# Aperture-jitter limit of a sampled sine

## Statement

A sampler reads a sine of frequency $f$ at instants that scatter about a regular grid. The scatter has zero mean and rms value $s$, and its distribution does not depend on the phase of the sine. To leading order in $2\pi f s$, the scatter alone gives the signal-to-noise ratio

$$
\boxed{\;\mathrm{SNR}_j=-20\log_{10}(2\pi f s)\ \text{dB}\;}
$$

The amplitude of the sine does not appear. Any further noise that is uncorrelated with the jitter error lowers the ratio below this value, so the formula is a ceiling that a larger input amplitude cannot lift.

### Premises

1. **Signal.** The input is $v(t)=A\sin(\omega t+\varphi)$ with $A>0$ and $\omega=2\pi f$. A constant offset would cancel in the error defined below and is left out.
2. **Sampler.** Sample $n$ is the instantaneous value $v(t_n)$ at $t_n=nT+\tau_n$, where $n=0,1,\dots,K-1$ and $T=1/f_s$. Here $f_s$ is the sampling rate and $\tau_n$ is the timing error.
3. **Jitter.** Every $\tau_n$ has the same distribution, whatever the phase of the sine at $nT$. Its moments are $E[\tau_n]=0$, $E[\tau_n^2]=s^2$ with $s>0$, and $E[\tau_n^4]=\kappa s^4$ with finite $\kappa$. A common delay is absorbed into the time origin of the grid. Timing errors of different samples may be correlated.
4. **Record.** The record holds a whole number $M$ of signal cycles, so $f=Mf_s/K$, and $M/K$ is not a multiple of $\tfrac12$.

### Conventions

The nominal phase of sample $n$ is $\theta_n=\omega nT+\varphi=2\pi Mn/K+\varphi$. The jitter error is $e_n=v(t_n)-v(nT)$. Signal power and jitter noise power are the record averages

$$
P_s=\frac1K\sum_{n=0}^{K-1}v(nT)^2,\qquad
P_j=\frac1K\sum_{n=0}^{K-1}E[e_n^2].
$$

The power ratio is $\rho_j=P_s/P_j$, and its value in decibels is $10\log_{10}\rho_j$. The rms phase error in radians is $x=\omega s=2\pi f s$.

### Sharper form

Under the four premises, and for $\kappa x^2<12$,

$$
\frac{1}{x^2}\;\le\;\rho_j\;\le\;\frac{1}{x^2\,(1-\kappa x^2/12)} .
\tag{1}
$$

The boxed formula is the lower bound in decibels. "Small" jitter thus means that $\kappa x^2/12$ is small compared with one.

## Proof

### Step 1: an average over the record

For any constant angle $\beta$,

$$
\frac1K\sum_{n=0}^{K-1}\cos(2\theta_n+\beta)=0 .
\tag{2}
$$

To see this, write the sum as the real part of a geometric series:

$$
\sum_{n=0}^{K-1}e^{i(2\theta_n+\beta)}
=e^{i(2\varphi+\beta)}\sum_{n=0}^{K-1}\left(e^{4\pi iM/K}\right)^n
=e^{i(2\varphi+\beta)}\,\frac{1-e^{4\pi iM}}{1-e^{4\pi iM/K}} .
$$

The numerator vanishes because $M$ is an integer. The denominator does not vanish because $M/K$ is not a multiple of $\tfrac12$. This proves (2).

### Step 2: signal power

With $\sin^2\theta_n=\tfrac12(1-\cos2\theta_n)$ and (2) at $\beta=0$,

$$
P_s=\frac{A^2}{2}\cdot\frac1K\sum_{n=0}^{K-1}(1-\cos 2\theta_n)=\frac{A^2}{2}.
\tag{3}
$$

### Step 3: squared error of one sample

Let $u_n=\omega\tau_n$ be the phase error of sample $n$. The difference of two sines is a product:

$$
\frac{e_n}{A}=\sin(\theta_n+u_n)-\sin\theta_n
=2\sin\frac{u_n}{2}\,\cos\!\left(\theta_n+\frac{u_n}{2}\right).
$$

Square this and use $2\sin^2(u/2)=1-\cos u$ together with $2\cos^2\gamma=1+\cos2\gamma$:

$$
e_n^2=A^2(1-\cos u_n)\left[1+\cos(2\theta_n+u_n)\right].
\tag{4}
$$

No approximation has been made.

### Step 4: jitter noise power

By premise 3 all $u_n$ share one distribution. In the expectation of each single term of (4), $u_n$ can therefore be replaced by one random variable $u$ with that distribution. The finite sum and the expectation may be exchanged:

$$
P_j=A^2\,E\!\left[(1-\cos u)\left(1+\frac1K\sum_{n=0}^{K-1}\cos(2\theta_n+u)\right)\right].
$$

For each value of $u$ the inner average vanishes by (2). Hence

$$
P_j=A^2\,E[1-\cos u],\qquad
\rho_j=\frac{1}{2\,E[1-\cos u]} .
\tag{5}
$$

The factor $A^2$ has cancelled between (3) and (5). Independence of amplitude therefore holds before any expansion in small jitter. Correlation between different samples has not entered, because $P_j$ contains no products $e_ne_m$ with $n\ne m$.

### Step 5: small jitter

For all real $u$,

$$
\frac{u^2}{2}-\frac{u^4}{24}\;\le\;1-\cos u\;\le\;\frac{u^2}{2}.
\tag{6}
$$

All three expressions are even, so $u\ge0$ suffices. Start from $\sin t\le t$ for $t\ge0$. Integration from $0$ to $u$ gives the right-hand inequality, which is the same as $\cos t\ge1-t^2/2$. A second integration gives $\sin t\ge t-t^3/6$, and a third gives the left-hand inequality.

The moments of $u=\omega\tau$ are $E[u^2]=x^2$ and $E[u^4]=\kappa x^4$. The expectation of (6) is therefore

$$
\frac{x^2}{2}\left(1-\frac{\kappa x^2}{12}\right)\le E[1-\cos u]\le\frac{x^2}{2}.
$$

For $\kappa x^2<12$ all members are positive. Doubling them and taking reciprocals, which reverses the inequalities, gives (1).

### Step 6: decibels

Ten times the logarithm of (1) is

$$
0\;\le\;10\log_{10}\rho_j+20\log_{10}x\;\le\;-10\log_{10}\!\left(1-\frac{\kappa x^2}{12}\right).
\tag{7}
$$

The right-hand side tends to zero as $x\to0$ at fixed $\kappa$. The leading-order ratio is thus $-20\log_{10}x$ with $x=2\pi f s$, which is the boxed formula. $\blacksquare$

## The same result from the slope

Taylor's theorem separates the error into a linear term and a remainder:

$$
e_n=A\omega\tau_n\cos\theta_n+r_n,\qquad |r_n|\le\frac{A\omega^2\tau_n^2}{2},
\tag{8}
$$

because the second derivative of $v$ is at most $A\omega^2$ in magnitude. The linear term is slope times timing error. Its mean square at phase $\theta_n$ is $A^2x^2\cos^2\theta_n$: largest at the zero crossings of the sine, where the rms error is $Ax$, and zero at the crests. By (2) the record average of $\cos^2\theta_n$ is $\tfrac12$, so the linear term carries the power

$$
P_1=\frac{A^2x^2}{2} .
$$

The remainder has a mean square of at most $\tfrac14\kappa A^2x^4$, which is the fraction $\kappa x^2/2$ of $P_1$. Division of (3) by $P_1$ returns $1/x^2$.

The slope also explains the cancellation of the amplitude. Doubling $A$ doubles the signal and doubles the slope that turns a timing error into a voltage error.

## Gaussian jitter in closed form

Let $u=xz$, where $z$ is a standard normal variable, and let $C(x)=E[\cos xz]$. Differentiation and one integration by parts with the normal density give

$$
C'(x)=-E[z\sin xz]=-x\,E[\cos xz]=-x\,C(x),\qquad C(0)=1,
$$

so $C(x)=e^{-x^2/2}$. Equation (5) becomes

$$
\rho_j=\frac{1}{2\left(1-e^{-x^2/2}\right)}=\frac1{x^2}+\frac14+O(x^2).
\tag{9}
$$

A second convention counts as signal only the expected samples, and as noise only the scatter about them. Since $E[\sin xz]=0$ by symmetry, the expected sample is

$$
E[v(t_n)]=A\,e^{-x^2/2}\sin\theta_n ,
$$

a sine of reduced amplitude with power $A^2e^{-x^2}/2$. The total mean square of the samples is $A^2/2$, because $\sin^2(\theta_n+u)$ averages to $\tfrac12$ over the record for each $u$. The scatter has the difference of these powers, and the ratio is

$$
\rho_j'=\frac{e^{-x^2}}{1-e^{-x^2}}=\frac{1}{e^{x^2}-1}=\frac1{x^2}-\frac12+O(x^2).
\tag{10}
$$

The two conventions differ in the constant term and share the leading term $1/x^2$. The boxed formula holds for both.

## Consequences

### Frequency, jitter and the timing budget

Frequency and jitter enter through their product. Doubling either one lowers $\mathrm{SNR}_j$ by 6.02 dB. Solved for the jitter, the formula gives the rms timing error that produces a required ratio $S$ in decibels:

$$
s=\frac{10^{-S/20}}{2\pi f}.
$$

### The frequency is that of the analogue input

For any integer $m$, the nominal samples of the input satisfy

$$
\sin(2\pi f nT+\varphi)=\sin\left(2\pi(f-mf_s)nT+\varphi\right),
$$

since $f_sT=1$ makes the two arguments differ by $2\pi mn$. An input above $f_s/2$ therefore appears in the record at a folded frequency $f_a=|f-mf_s|$ below it. The jitter error, however, is set by the slope of the continuous waveform at the sampler, which contains $f$. Inserting $f_a$ in place of $f$ would overstate the ratio by $20\log_{10}(f/f_a)$ dB.

### Distribution over frequency

Add the premise that timing errors of different samples are independent. Denote the linear error in (8) by $\epsilon_n=A\omega\tau_n\cos\theta_n$. Its discrete Fourier transform is $F_k=\sum_n\epsilon_ne^{-2\pi ikn/K}$. For $n\ne m$, independence and zero mean give $E[\epsilon_n\epsilon_m]=0$, so

$$
E\left[|F_k|^2\right]=\sum_{n=0}^{K-1}E[\epsilon_n^2]=\frac{KA^2x^2}{2}
\quad\text{for every }k.
\tag{11}
$$

The noise is white. By Parseval's theorem each of the $K$ bins contributes $P_1/K$ to the mean noise power. An ideal digital filter that keeps $L$ bins, among them the two bins of the sine, leaves the noise power $LP_1/K$ and raises the ratio to $K/(Lx^2)$.

Without independence the total $P_1$ is unchanged, but its distribution can differ. In the extreme case $\tau_n=\tau$ for all $n$, the linear error $A\omega\tau\cos\theta_n$ is itself a sine at the signal frequency. All of its power then falls into the two signal bins.

### Jitter together with quantisation

Consider an ideal $N$-bit quantiser with range $-A_0$ to $A_0$, and let $A\le A_0$. Its step is $\Delta=A_0/2^{N-1}$. Take as a further premise that the quantisation error $q_n$ is uniformly distributed over one step, from $-\Delta/2$ to $\Delta/2$, and that the record average of $E[e_nq_n]$ is zero. The quantisation noise power is

$$
P_q=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}q^2\,dq=\frac{\Delta^2}{12}=\frac{A_0^2}{3\cdot4^N}.
$$

The cross term in $E[(e_n+q_n)^2]$ averages to zero, so the powers add. With $P_s=A^2/2$ and the leading-order jitter power $P_1$, the total ratio $\rho$ obeys

$$
\frac1\rho=\frac{P_1+P_q}{P_s}=x^2+\frac{2}{3\cdot4^N}\left(\frac{A_0}{A}\right)^2 .
\tag{12}
$$

The second term falls as the amplitude rises, while the first stays fixed. This is the sense in which jitter is a limit: $\rho$ remains below $1/x^2$ for every amplitude.

At full scale, $A=A_0$, the two terms are equal when the jitter is

$$
s_q=\sqrt{\frac23}\,\frac{2^{-N}}{2\pi f}.
\tag{13}
$$

Without jitter, a full-scale sine has $\rho=\tfrac32\,4^N$. The effective number of bits is the resolution at which this expression reproduces the actual full-scale ratio:

$$
N_{\mathrm{eff}}=\tfrac12\log_2\!\left(\tfrac23\rho\right).
\tag{14}
$$

## Numerical illustration: a 14-bit converter at a 200 MHz intermediate frequency

A model converter with $N=$ 14 samples a full-scale sine of $f=$ 200 MHz at $f_s=$ 245.76 MHz. Its timing errors are assumed Gaussian with an assumed rms value $s=$ 0.1 ps. The quantisation premises above are adopted as part of the model.

**Record.** A record of $K=$ 768 samples holds $M=$ 625 cycles, and $M/K=$ 0.814 is not a multiple of $\tfrac12$. Premise 4 is met.

**Jitter alone.** The rms phase error is $x=\omega s=$ 1.26 × 10⁻⁴ rad. The boxed formula gives

$\mathrm{SNR}_j=$ 78.0 dB.

For a Gaussian distribution $E[z^4]=3$, so $\kappa=3$. The bound (7) then limits the error of the leading-order formula to 1.7 × 10⁻⁸ dB. At a zero crossing the rms voltage error is $Ax$, which equals $2^{N-1}x=$ 1.03 quantisation steps.

**Folding.** The input lies above $f_s/2$ and appears in the record at $f_s-f=$ 45.76 MHz. Using this folded frequency in the jitter formula would overstate the ratio by 12.8 dB.

**Jitter and quantisation.** The contributions at full scale are:

| Quantity | Value |
|---|---|
| Ratio from quantisation alone | 86.0 dB |
| Ratio from jitter alone | 78.0 dB |
| Total ratio from (12) | 77.4 dB |
| Effective number of bits from (14) | 12.6 |
| Jitter for equal contributions from (13) | 0.0397 ps |

The assumed jitter exceeds $s_q$, so jitter contributes more noise power than quantisation in this model. Even with a perfect quantiser, the full-scale ratio at this input frequency and jitter would be the 78.0 dB set by the sampling instants.

The addition of noise powers in (12) is plotted against the input frequency for a full-scale sine, with $N=$ 14 and $s=$ 0.1 ps held fixed. The total ratio stays close to the quantisation level at low frequencies and approaches the falling jitter limit at high frequencies. The two contributions are equal at 79.3 MHz, where the total lies 3.0 dB below either one alone.

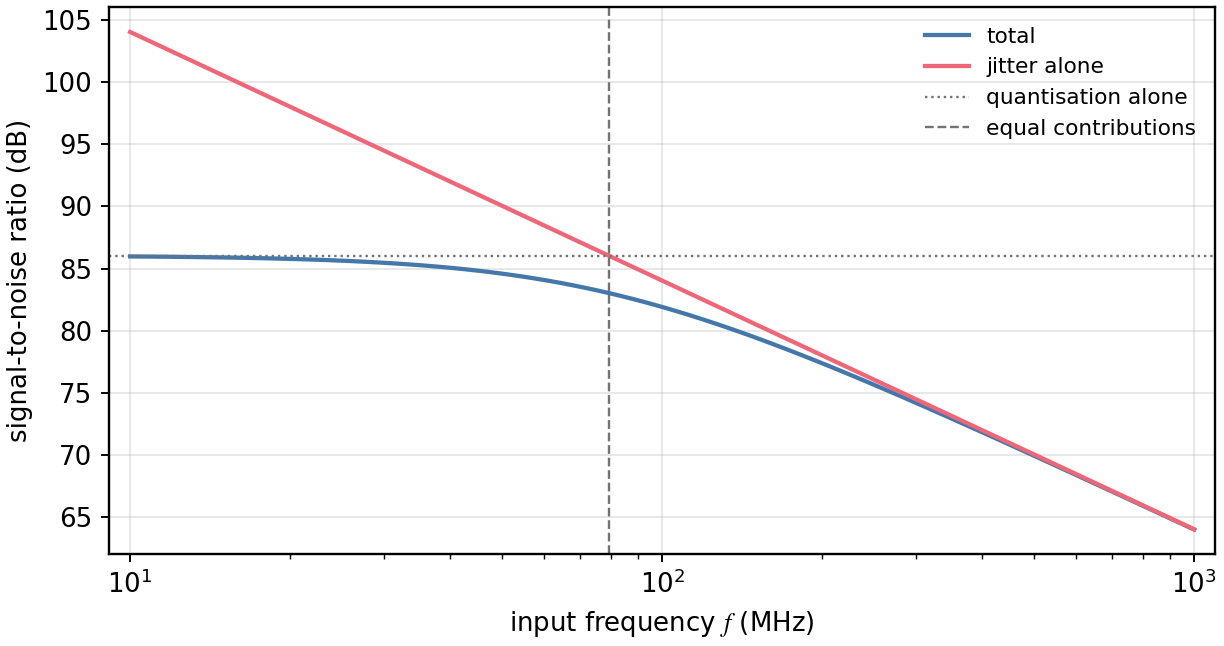

